# Thermionic-emission mobility of a polycrystalline film

Electrons trapped at grain boundaries raise energy barriers that the free electrons must cross. The mobility of the film follows from the height of these barriers and the thermal flux over them, under five premises.

1. **Geometry.** The film is a row of identical grains of length $L$ and permittivity $\varepsilon$, with fully ionized donors of uniform density $N$. The boundaries are planes perpendicular to the current.
2. **Trapped charge.** Each boundary holds $N_t$ electrons per unit area, independent of voltage and temperature. The electron charge is $-q$, with $q>0$.
3. **Depletion approximation.** Within a distance $W$ on either side of a boundary, the space charge is that of the donors. Beyond it the grain is neutral. We require $2W<L$, so that each grain has a neutral interior with electron density $n=N$.
4. **Carriers.** Electrons move classically in $g$ equivalent isotropic parabolic valleys of mass $m$. They are nondegenerate at temperature $T$: $n\ll N_c=2g\,(mkT/2\pi\hbar^2)^{3/2}$, with $k$ the Boltzmann constant.
5. **Barrier-limited flow.** Electrons arriving at a boundary have the equilibrium distribution of the grain they come from, and all that reach the plane cross it. The quasi-Fermi level is flat within each grain and steps at each boundary.

The conduction-band edge $U(x)$ is measured from its value in the grain interior. At zero voltage its maximum is the barrier energy $E_B$, and we write $b=E_B/kT$.

## Problem 1. How high is the barrier?

Find $W$ and $E_B$ at zero voltage for a boundary at $x=0$.

*Predict first: if the trapped charge doubles, by what factor does the barrier grow?*

**Solution.** The two depleted layers together compensate the trapped charge, so $2NW=N_t$. The electron energy is $U=-q\phi$, where $\phi$ is the electrostatic potential. For $0<|x|<W$, Poisson's equation therefore reads

$$\frac{d^2U}{dx^2}=\frac{q^2N}{\varepsilon}.$$

Both $U$ and its slope vanish at $|x|=W$. Integrating twice gives

$$U(x)=E_B\left(1-\frac{|x|}{W}\right)^2,\qquad E_B=\frac{q^2NW^2}{2\varepsilon}=\frac{q^2N_t^2}{8\varepsilon N}.\tag{1}$$

Doubling $N_t$ quadruples the barrier, provided that $2W$ remains below $L$.

## Problem 2. How many electrons cross?

Find the number of electrons that cross a boundary from one side, per unit area and time, at zero voltage.

*Predict first: the electrons that cross start out faster than average. Does the velocity that multiplies the Boltzmann factor depend on $E_B$?*

**Solution.** The normalized Maxwell distribution of the velocity component $v$ along $x$ is

$$f(v)=\sqrt{\frac{m}{2\pi kT}}\,e^{-mv^2/2kT}.$$

At the top of the barrier, the arriving electrons have the distribution $ne^{-b}f(v)$ with $v>0$. Their flux is

$$\Gamma=ne^{-b}\int_0^\infty v f(v)\,dv=n\,v_R\,e^{-E_B/kT},\qquad v_R=\sqrt{\frac{kT}{2\pi m}}.\tag{2}$$

As a check, count the electrons in the interior that have enough energy to cross, those with $v>v_0=\sqrt{2E_B/m}$. The substitution $E=mv^2/2$ turns $v\,dv$ into $dE/m$, so

$$n\int_{v_0}^\infty v f(v)\,dv=\frac{n}{\sqrt{2\pi mkT}}\int_{E_B}^\infty e^{-E/kT}\,dE=n\,v_R\,e^{-E_B/kT}.$$

The two counts agree, and $v_R$ does not depend on $E_B$. An equal flux arrives from the other side, so the net current is zero.

## Problem 3. What does a voltage change?

Raise the potential of the right-hand grain by $V$ relative to the left-hand grain, with $0<qV<4E_B$. Find the current density $J$, counted positive from right to left, which is the direction of the mean electric field.

*Predict first: the two grains now see different barriers. Does the small-voltage current contain $qV/kT$ or $qV/2kT$?*

**Solution.** The band edge in the right-hand interior drops by $qV$. If $E_1$ and $E_2$ are the barriers seen from the left and from the right, then $E_2-E_1=qV$.

The trapped charge is fixed, so the two depletion widths still add up to $2W$. Write them as $W_{1,2}=W(1\mp\delta)$, with the upper sign for the left side. The integration of Problem 1, applied to each side, gives $E_{1,2}=E_B(1\mp\delta)^2$. The difference is $4E_B\delta$, so $\delta=qV/4E_B$ and

$$E_{1,2}=E_B\mp\frac{qV}{2}+\frac{(qV)^2}{16E_B}.$$

Now apply (2) to each side. The net electron flow is to the right, so the current flows to the left:

$$J=qnv_R\left(e^{-E_1/kT}-e^{-E_2/kT}\right).$$

With $u=qV/kT$ this becomes

$$J=2qnv_R\,e^{-b}\,e^{-u^2/16b}\sinh\frac{u}{2}.\tag{3}$$

Expanding in $u$ gives

$$J=qnv_R\,e^{-b}\,u\left[1+\left(\frac{1}{24}-\frac{1}{16b}\right)u^2+\dots\right].$$

For $qV\ll kT$ and $qV\ll E_B$, the boundary is therefore ohmic:

$$J=\frac{q^2nv_R}{kT}\,e^{-E_B/kT}\,V.\tag{4}$$

The factor is the full $qV/kT$. Half comes from the increased forward flux and half from the reduced backward flux.

## Problem 4. From one boundary to the film

Define the effective mobility $\mu$ by $J=qn\mu\mathcal{E}$, where $\mathcal{E}$ is the magnitude of the mean field and $n$ is the density in the grain interior. Find $\mu$ and its activation energy.

*Predict first: at fixed barrier height, how does the mobility scale with grain size?*

**Solution.** There is one boundary per length $L$, and each takes the voltage $V$, so $\mathcal{E}=V/L$. Equation (4) then gives $\mu=qLv_Re^{-b}/kT$. Inserting $v_R$ from (2) yields the **thermionic-emission mobility**

$$\boxed{\mu=\frac{qL}{\sqrt{2\pi mkT}}\,\exp\left(-\frac{E_B}{kT}\right)}\tag{5}$$

It holds under premises 1 to 5, for a voltage per boundary with $qV\ll kT$ and $qV\ll E_B$. The mobility is proportional to $L$ because, at a given mean field, the voltage on each boundary is proportional to $L$. The density $n$ has cancelled, although the doping still acts through $E_B$ in (1).

For the activation energy, set $\beta=1/kT$ and hold $m$ and $E_B$ fixed. Then $\ln\mu=\tfrac12\ln\beta-\beta E_B+\text{const}$, and

$$E_a=-\frac{d\ln\mu}{d\beta}=E_B-\frac{kT}{2}.\tag{6}$$

The slope of an Arrhenius plot of $\mu$ thus gives an energy that lies $kT/2$ below the barrier.

## Problem 5. When is the flow barrier-limited?

Suppose that transport within a grain obeys the drift-diffusion law with a uniform mobility $\mu_0$. How large must $\mu_0$ be for the quasi-Fermi level $E_F$ to be nearly flat there, as premise 5 requires?

*Predict first: is $\mu_0\gg\mu$ the whole condition?*

**Solution.** The drift-diffusion law is $J=\mu_0\,n(x)\,|dE_F/dx|$. To first order in $V$ we may use the equilibrium density $n(x)=ne^{-U(x)/kT}$. The current is the same at every $x$, so the change of $E_F$ across one grain has the magnitude

$$\Delta E_F=\frac{JL}{\mu_0n}\left\langle e^{U/kT}\right\rangle,$$

where the brackets denote the average over a length $L$. Inserting $J=qn\mu V/L$ gives

$$\frac{\Delta E_F}{qV}=\frac{\mu}{\mu_0}\left\langle e^{U/kT}\right\rangle.$$

Premise 5 requires this ratio to be small. The neutral interior contributes $1-2W/L$ to the average. In the two depleted layers, use (1) with $z=1-|x|/W$. The condition becomes

$$\mu_0\gg\mu_*=\mu\left[1-\frac{2W}{L}+\frac{2W}{L}\int_0^1e^{bz^2}dz\right].\tag{7}$$

The integrand exceeds 1 for $z>0$, so $\mu_*>\mu$. The condition is stricter than $\mu_0\gg\mu$, because the current must also pass through the depleted layers, where carriers are scarce.

## Problem 6. Unpassivated small-grain polysilicon

Take a barrier of 150 meV at 300 K. Represent the film by a model with these assumed parameters:

| Parameter | Assumed value |
|---|---|
| Grain size $L$ | 50 nm |
| Donor density $N$ | 1.0 × 10¹⁸ cm⁻³ |
| Relative permittivity $\varepsilon/\varepsilon_0$ | 12 |
| Mass $m$, in free-electron masses | 0.3 |
| Number of valleys $g$ | 6 |

(a) Check premises 3 and 4, and find the trapped charge.

(b) Find the mobility, its activation energy and the requirement on $\mu_0$.

(c) Find the current density when 1 V is applied across 200 grains, each with one boundary.

(d) Let passivation reduce $N_t$ to a fraction $\eta$ = 0.8 of its value, with all else fixed. Find the new mobility.

*Predict first: does the change in (d) raise the mobility by more or less than a factor of two?*

**Solution.** All of the following values belong to the model film.

(a) Equation (1) gives $W=\sqrt{2\varepsilon E_B/q^2N}$ = 14.1 nm. The depleted fraction $2W/L$ is 0.564, so a neutral interior remains. The trapped density is $N_t=2NW$ = 2.82 × 10¹² cm⁻². The effective density of states is $N_c$ = 2.47 × 10¹⁹ cm⁻³, so $n/N_c$ = 0.040 and the electrons are nondegenerate.

(b) With $kT$ = 25.9 meV, the reduced barrier is $b$ = 5.80 and the Boltzmann factor is $e^{-b}$ = 0.00302. The prefactor in (5) is $qL/\sqrt{2\pi mkT}$ = 950 cm²/(V s). Their product is

**$\mu$ = 2.87 cm²/(V s).**

Equation (6) gives $E_a$ = 137 meV. The bracket in (7) equals 18.6, so the flow is barrier-limited if $\mu_0$ is much larger than $\mu_*$ = 53.4 cm²/(V s).

(c) Each boundary takes $V$ = 5 mV, so $u$ = 0.193. The linear law (4) gives $J$ = 460 A/cm². The full expression (3) exceeds this by 0.12 percent. The film is thus close to ohmic even though the total voltage is many times $kT/q$.

(d) By (1), the barrier falls to $\eta^2E_B$ = 96 meV. By (5), the mobility rises by the factor $\exp[(1-\eta^2)b]$ = 8.08, to 23.2 cm²/(V s). For this film, condition (7) requires $\mu_0$ to be much larger than 83.2 cm²/(V s). The gain exceeds a factor of two because the trapped charge enters the barrier quadratically and the barrier enters the mobility exponentially.

The fraction $\eta$ is varied in the plot, which shows $\mu$ and $\mu_*$ on a logarithmic scale at fixed $T$ = 300 K, $L$ = 50 nm and $N$ = 1.0 × 10¹⁸ cm⁻³. Since the barrier is $\eta^2E_B$, the mobility follows a downward parabola, while $\mu_*$ changes much less: the ratio $\mu_*/\mu$ falls from 18.6 at $\eta=1$ to 3.59 at $\eta$ = 0.8. Both curves rise as $\eta$ decreases, so passivation raises the mobility but also demands a larger $\mu_0$ for the flow to remain barrier-limited.

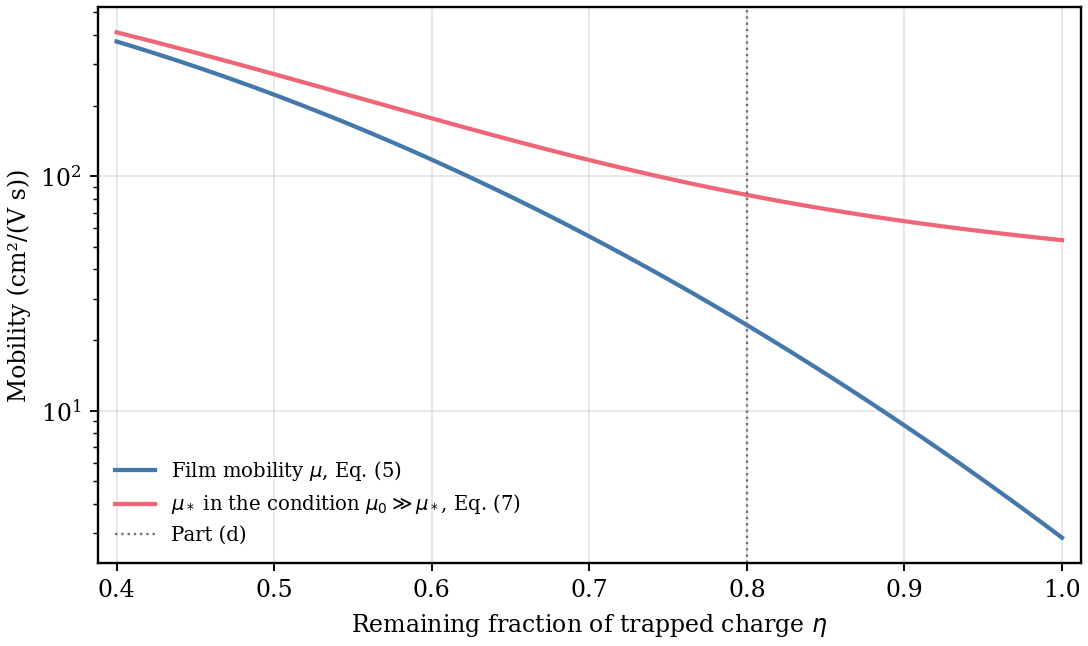

